\section*{Why does an axial orbital set $t'/t$ in a CuO$_2$ layer?}

\textbf{Question.} I want to reduce a four-orbital model of a CuO$_2$ layer (Cu $d_{x^2-y^2}$, O $p_x$ and $p_y$, and an ``axial'' $s$ orbital) to a single band. To leading order the result should be $t'/t=r$ and $t''/t'=1/2$, with
\[
r=\frac{1}{2(1+s)},\qquad s=\frac{(\varepsilon_s-\varepsilon_F)(\varepsilon_F-\varepsilon_p)}{(2t_{sp})^2}.
\]
How does this follow, and to which one-band Hamiltonian do these hoppings belong? Why should moving the apical oxygen away raise $r$, and why should interlayer hopping go as $(\cos k_x-\cos k_y)^2$? Finally, how large are the higher orders for a model of HgBa$_2$CuO$_4$ with an assumed $r=0.33$?

\bigskip

\textbf{Answer.} The hoppings are the Fourier coefficients of the L\"owdin Hamiltonian of the $d$ orbital, taken at the Fermi energy, and ``leading order'' means leading order in $r$. The route is to eliminate the oxygen orbitals, then the axial orbital, and to expand what remains.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The model is a one-electron tight-binding Hamiltonian with orthonormal orbitals and no explicit interaction term, on a square lattice of lattice constant 1.
\item Each Cu site $\mathbf R$ carries a $d_{x^2-y^2}$ orbital at energy $\varepsilon_d$ and an axial orbital, invariant under rotations about the layer normal, at $\varepsilon_s$. There is an oxygen $p_x$ orbital at $\mathbf R+\hat x/2$ and a $p_y$ orbital at $\mathbf R+\hat y/2$, both at $\varepsilon_p$.
\item The matrix element from $d$ to the $p_x$ at $\pm\hat x/2$ is $\pm t_{pd}$, and to the $p_y$ at $\pm\hat y/2$ it is $\mp t_{pd}$. From the axial orbital it is $\pm t_{sp}$ in both directions. Both amplitudes are real and nonzero, and all other hoppings within the layer are zero.
\item The Fermi energy lies in a band and obeys $\varepsilon_p<\varepsilon_F<\varepsilon_s$.
\end{enumerate}

The signs of the one-band hoppings are defined by
\begin{equation}\label{eq:conv}
\begin{split}
\varepsilon_L(\mathbf k)={}&\varepsilon_0-2t(\cos k_x+\cos k_y)+4t'\cos k_x\cos k_y\\
&-2t''(\cos2k_x+\cos2k_y)+\dots
\end{split}
\end{equation}
If you write the diagonal term as $-4t'\cos k_x\cos k_y$, reverse the sign of $t'$ in everything below.

\subsection*{1. The Bloch Hamiltonian}

Put $S_x=\sin(k_x/2)$ and $S_y=\sin(k_y/2)$. The two bonds along $x$ give the $d$--$p_x$ element $t_{pd}(e^{ik_x/2}-e^{-ik_x/2})=2it_{pd}S_x$, and the other elements follow in the same way. Absorbing the factor $i$ into the oxygen Bloch states gives, in the basis $(d,s,p_x,p_y)$,
\begin{equation}\label{eq:H}
H(\mathbf k)=\begin{pmatrix}
\varepsilon_d&0&2t_{pd}S_x&-2t_{pd}S_y\\
0&\varepsilon_s&2t_{sp}S_x&2t_{sp}S_y\\
2t_{pd}S_x&2t_{sp}S_x&\varepsilon_p&0\\
-2t_{pd}S_y&2t_{sp}S_y&0&\varepsilon_p
\end{pmatrix}.
\end{equation}
Define
\begin{equation}
u=\tfrac12(\cos k_x+\cos k_y),\qquad v=\tfrac12(\cos k_x-\cos k_y).
\end{equation}
Since $\sin^2(k/2)=(1-\cos k)/2$, we have $S_x^2+S_y^2=1-u$ and $S_x^2-S_y^2=-v$.

\subsection*{2. Eliminating the oxygen orbitals}

Split an eigenvector of energy $\varepsilon$ into a kept part $\psi$ and an eliminated part $\chi$, so that $A\psi+B\chi=\varepsilon\psi$ and $B^{T}\psi+C\chi=\varepsilon\chi$, where $A$, $B$ and $C$ are blocks of $H$. If $\varepsilon-C$ is invertible, the second equation gives $\chi=(\varepsilon-C)^{-1}B^{T}\psi$, and the first becomes L\"owdin's equation
\begin{equation}\label{eq:lowdin}
\left[A+B(\varepsilon-C)^{-1}B^{T}\right]\psi=\varepsilon\psi .
\end{equation}

Take $\varepsilon_p<\varepsilon<\varepsilon_s$. For the oxygen block, $(\varepsilon-C)^{-1}$ is the unit matrix divided by $\varepsilon-\varepsilon_p$. The entries of $BB^{T}$ are scalar products of the two rows of $B$, so the matrix acting on $(d,s)$ is
\begin{equation}\label{eq:two}
\tilde H=\begin{pmatrix}\varepsilon_d&0\\0&\varepsilon_s\end{pmatrix}
+\frac{4}{\varepsilon-\varepsilon_p}
\begin{pmatrix}t_{pd}^2(1-u)&-t_{pd}t_{sp}\,v\\-t_{pd}t_{sp}\,v&t_{sp}^2(1-u)\end{pmatrix}.
\end{equation}
The $d$--$s$ mixing is proportional to $v$ because the $d$ orbital has opposite signs along $x$ and $y$, while the axial orbital has equal signs.

\subsection*{3. Eliminating the axial orbital}

With
\begin{equation}\label{eq:s}
s(\varepsilon)=\frac{(\varepsilon_s-\varepsilon)(\varepsilon-\varepsilon_p)}{(2t_{sp})^2}>0,
\end{equation}
the energy denominator for this step is
\begin{equation}
\varepsilon-\tilde H_{ss}=-\frac{4t_{sp}^2}{\varepsilon-\varepsilon_p}\,\bigl[1-u+s(\varepsilon)\bigr].
\end{equation}
It cannot vanish, because $u\le1$ and $s>0$. Applying \eqref{eq:lowdin} again leaves the scalar equation $\varepsilon=E(\mathbf k,\varepsilon)$, where $E=\tilde H_{dd}+\tilde H_{ds}^2/(\varepsilon-\tilde H_{ss})$, that is,
\begin{equation}\label{eq:E}
E(\mathbf k,\varepsilon)=\varepsilon_d+\frac{4t_{pd}^2}{\varepsilon-\varepsilon_p}
\left[1-u-\frac{v^2}{1-u+s(\varepsilon)}\right].
\end{equation}
No term has been dropped: the solutions of $\varepsilon=E(\mathbf k,\varepsilon)$ between $\varepsilon_p$ and $\varepsilon_s$ are the eigenvalues of \eqref{eq:H} in that interval.

\subsection*{4. The one-band Hamiltonian}

Define $\varepsilon_L(\mathbf k)=E(\mathbf k,\varepsilon_F)$, and abbreviate
\begin{equation}\label{eq:r}
\Delta=\varepsilon_F-\varepsilon_p,\qquad t_0=\frac{t_{pd}^2}{\Delta},\qquad
s=s(\varepsilon_F),\qquad r=\frac{1}{2(1+s)}.
\end{equation}
Premise 4 gives $0<r<1/2$. Since $1-u+s=(1-2ru)/(2r)$,
\begin{equation}\label{eq:band}
\varepsilon_L(\mathbf k)=\varepsilon_d+4t_0\left[1-u-\frac{2r\,v^2}{1-2ru}\right].
\end{equation}

The condition $\varepsilon_L(\mathbf k)=\varepsilon_F$ is the eigenvalue equation at $\varepsilon=\varepsilon_F$, so \eqref{eq:band} has the same Fermi surface as the four-orbital model. For the eigenvalue $\varepsilon(\mathbf k)$ near that surface, expand $E$ to first order in $\varepsilon-\varepsilon_F$ and solve:
\begin{equation}\label{eq:Z}
\varepsilon(\mathbf k)-\varepsilon_F\simeq Z_{\mathbf k}\,[\varepsilon_L(\mathbf k)-\varepsilon_F],\qquad
Z_{\mathbf k}^{-1}=1-\left.\frac{\partial E}{\partial\varepsilon}\right|_{\varepsilon_F}.
\end{equation}
With $C$ now the block of all three eliminated orbitals, $Z_{\mathbf k}^{-1}=1+B(\varepsilon_F-C)^{-2}B^{T}$. On the Fermi surface this is the squared norm of the eigenvector with $\psi=1$, so $Z_{\mathbf k}$ is the $d$ weight of the state. The hoppings below belong to $\varepsilon_L$, and the Fermi velocity of the four-orbital model is $Z_{\mathbf k}\nabla\varepsilon_L/\hbar$.

\subsection*{5. Reading off the hoppings}

Because $|2ru|\le2r<1$, the geometric series
\begin{equation}\label{eq:series}
\varepsilon_L=\varepsilon_d+4t_0(1-u)-4t_0\sum_{n=0}^{\infty}(2r)^{n+1}u^nv^2
\end{equation}
converges uniformly over the Brillouin zone. The term of order $r^{n+1}$ is a polynomial of degree $n+2$ in the cosines, so it contains hoppings over at most $n+2$ lattice steps. In this sense $r$ is a range parameter.

The term $-4t_0u$ equals $-2t_0(\cos k_x+\cos k_y)$. For $n=0$ we need
\begin{equation}\label{eq:v2}
v^2=\tfrac14-\tfrac12\cos k_x\cos k_y+\tfrac18(\cos2k_x+\cos2k_y).
\end{equation}
Multiplying by $-8t_0r$ gives a constant plus $4t_0r\cos k_x\cos k_y-t_0r(\cos2k_x+\cos2k_y)$. Comparison with \eqref{eq:conv} yields, to first order in $r$,
\begin{equation}\label{eq:lead}
t=t_0,\qquad t'=rt_0,\qquad t''=\tfrac12rt_0 .
\end{equation}

The factor $1/2$ counts paths. By \eqref{eq:two}, a $d$ orbital couples to the axial orbitals of its four Cu neighbours, with opposite signs along $x$ and $y$. The site $(1,1)$ is reached by two $d$--$s$--$d$ paths, each with one step of either sign. The site $(2,0)$ is reached by one path with two steps of equal sign.

The next two terms of \eqref{eq:series} follow from the product formulas for cosines:
\begin{align}
uv^2={}&\tfrac1{32}(\cos k_x+\cos k_y)+\tfrac1{32}(\cos3k_x+\cos3k_y)\notag\\
&-\tfrac1{16}(\cos2k_x\cos k_y+\cos k_x\cos2k_y),\label{eq:uv2}\\
u^2v^2={}&\tfrac1{64}+\tfrac1{128}(\cos4k_x+\cos4k_y)-\tfrac1{32}\cos2k_x\cos2k_y.\label{eq:u2v2}
\end{align}
Multiplied by $-16t_0r^2$, \eqref{eq:uv2} adds $t_0r^2/4$ to $t$ and creates hoppings of magnitude $t_0r^2/4$ to the sites $(2,1)$ and $(3,0)$. Equation \eqref{eq:u2v2} contains none of the harmonics of $t$, $t'$ or $t''$.

Under $\mathbf k\to\mathbf k+(\pi,\pi)$, the product $u^nv^2$ is multiplied by $(-1)^n$. The harmonic of $t$ is odd under this shift, and those of $t'$ and $t''$ are even. Hence $t$ is even in $r$, while $t'$ and $t''$ are odd, with first corrections no earlier than $r^5$. Therefore
\begin{equation}\label{eq:result}
\boxed{\;\frac{t'}{t}=r\left[1-\frac{r^2}{4}+O(r^4)\right],\qquad
\frac{t''}{t'}=\frac12+O(r^4).\;}
\end{equation}

\subsection*{6. The apical oxygen}

Add one apical $p_z$ orbital above and one below each Cu site, at energy $\varepsilon_c<\varepsilon_F$. Let them couple with amplitudes $\pm t_c$ to a bare axial level $\varepsilon_s^0$ and to nothing else, and take as a premise that $|t_c|$ decreases with the Cu--apical distance. Eliminating both by \eqref{eq:lowdin} at the Fermi energy reproduces \eqref{eq:H} with
\begin{equation}
\varepsilon_s=\varepsilon_s^0+\frac{2t_c^2}{\varepsilon_F-\varepsilon_c},
\end{equation}
for which premise 4 is again required. From \eqref{eq:s} and \eqref{eq:r}, $\partial s/\partial\varepsilon_s=\Delta/(4t_{sp}^2)$ and $dr/ds=-2r^2$. At fixed $\varepsilon_F$, bare levels and in-plane hoppings, the chain rule gives
\begin{equation}
\frac{\partial r}{\partial|t_c|}=-\frac{2r^2\Delta\,|t_c|}{t_{sp}^2(\varepsilon_F-\varepsilon_c)}<0 .
\end{equation}
Moving the apical oxygen away thus weakens the level repulsion that pushes $\varepsilon_s$ up. The axial level falls, $s$ falls, and $r$ rises, and with it the leading-order $t'/t$.

\subsection*{7. Interlayer hopping}

Stack the layers with Cu directly above Cu, at unit spacing. Let the axial orbitals of adjacent layers be coupled by a matrix element $-t_z$, with no other interlayer coupling and with $2|t_z|<\varepsilon_s-\varepsilon_F$. The Bloch sum along $z$ replaces $\varepsilon_s$ by $\varepsilon_s-2t_z\cos k_z$, which stays above $\varepsilon_F$. Differentiating \eqref{eq:E} gives
\begin{equation}
\frac{\partial\varepsilon_L}{\partial\varepsilon_s}
=\frac{4t_{pd}^2}{\Delta}\,\frac{v^2}{(1-u+s)^2}\,\frac{\Delta}{4t_{sp}^2}
=\frac{t_{pd}^2}{t_{sp}^2}\,\frac{4r^2v^2}{(1-2ru)^2}.
\end{equation}
To first order in $t_z$, the band therefore gains a term $-2t_\perp(\mathbf k)\cos k_z$ with
\begin{equation}\label{eq:perp}
t_\perp(\mathbf k)=t_z\,\frac{t_{pd}^2}{t_{sp}^2}\,
\frac{r^2(\cos k_x-\cos k_y)^2}{(1-2ru)^2}.
\end{equation}
To leading order in $r$ the denominator is 1, which is the form you asked about. On the zone diagonals $v=0$ and \eqref{eq:E} is independent of $\varepsilon_s$, so there the $k_z$ dispersion vanishes to all orders in $t_z$.

\subsection*{8. Numbers for a model of HgBa$_2$CuO$_4$}

Take the assumed $r=0.33$, together with assumed values $\Delta=3$ eV, $t_{pd}=1.5$ eV, $t_{sp}=2$ eV and $t_z=50$ meV. The results are those of this model, not measured properties of the compound. Equations \eqref{eq:r} and \eqref{eq:s} give $s=0.515$, $\varepsilon_s-\varepsilon_F=2.75$ eV and $t_0=0.750$ eV.

To include all orders in $r$, project \eqref{eq:band} on the harmonics of \eqref{eq:conv}. With $\langle\cdots\rangle$ the Brillouin-zone average,
\begin{equation}
t=-\langle\varepsilon_L\cos k_x\rangle,\qquad
t'=\langle\varepsilon_L\cos k_x\cos k_y\rangle,\qquad
t''=-\langle\varepsilon_L\cos2k_x\rangle .
\end{equation}
Numerical integration gives the last column of the table.

\begin{center}
\begin{tabular}{lccc}
 & leading order & with the $r^2$ correction & all orders\\
\hline
$t/t_0$ & 1 & 1.027 & 1.031\\
$t'/t$ & 0.330 & 0.321 & 0.319\\
$t''/t'$ & 1/2 & 1/2 & 0.502
\end{tabular}
\end{center}

The hoppings of $\varepsilon_L$ are $t=0.773$ eV, $t'=0.247$ eV and $t''=0.124$ eV. Equation \eqref{eq:perp} gives $t_\perp=12.3$ meV at $(\pi,0)$. A withdrawal of the apical oxygens that lowers $\varepsilon_s$ by 0.5 eV at fixed $\varepsilon_F$ raises $r$ to 0.352. At $r=0.33$ itself, the leading-order rule $t'/t=r$ exceeds the all-orders ratio by 3.3\,\%, and $t''/t'$ exceeds $1/2$ by 0.33\,\%.

The all-orders ratio $t'/t$, which depends on $r$ alone, bends below the leading-order line $t'/t=r$ as $r$ grows. The figure also shows $r(1-r^2/4)$, which accounts for most of the difference up to the assumed $r=0.33$. Closer to the limit $r=1/2$, the higher terms of \eqref{eq:series} lower the ratio visibly further.

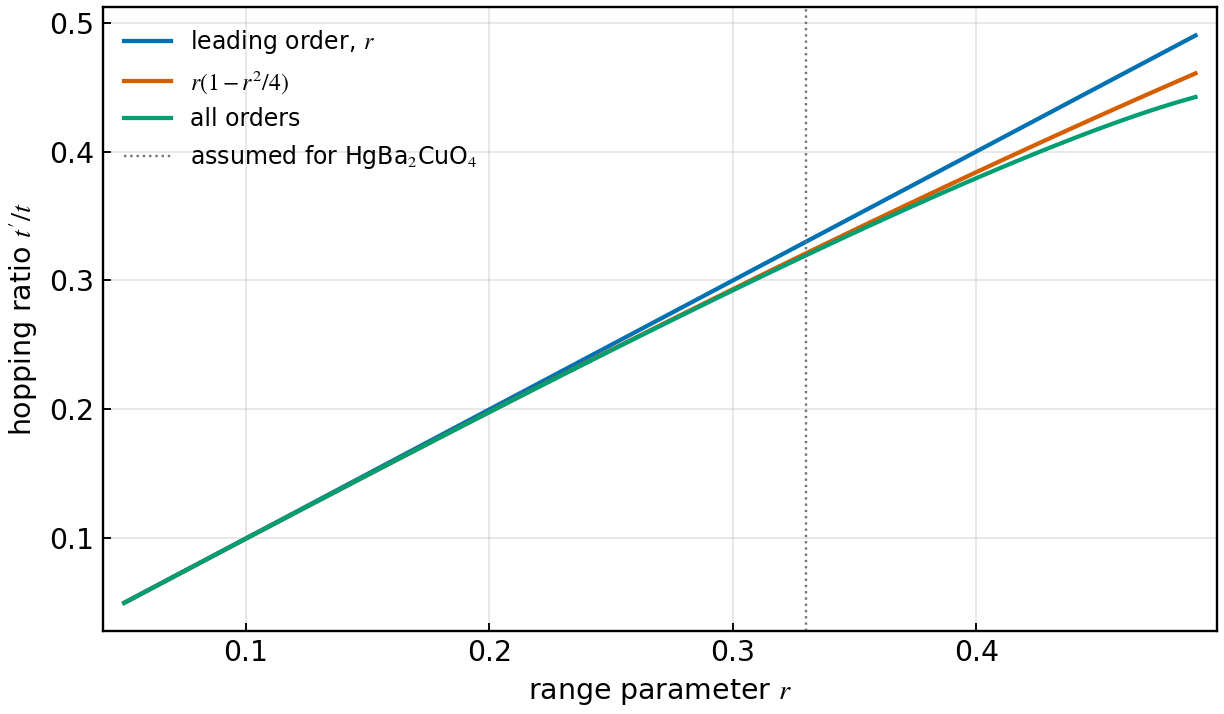

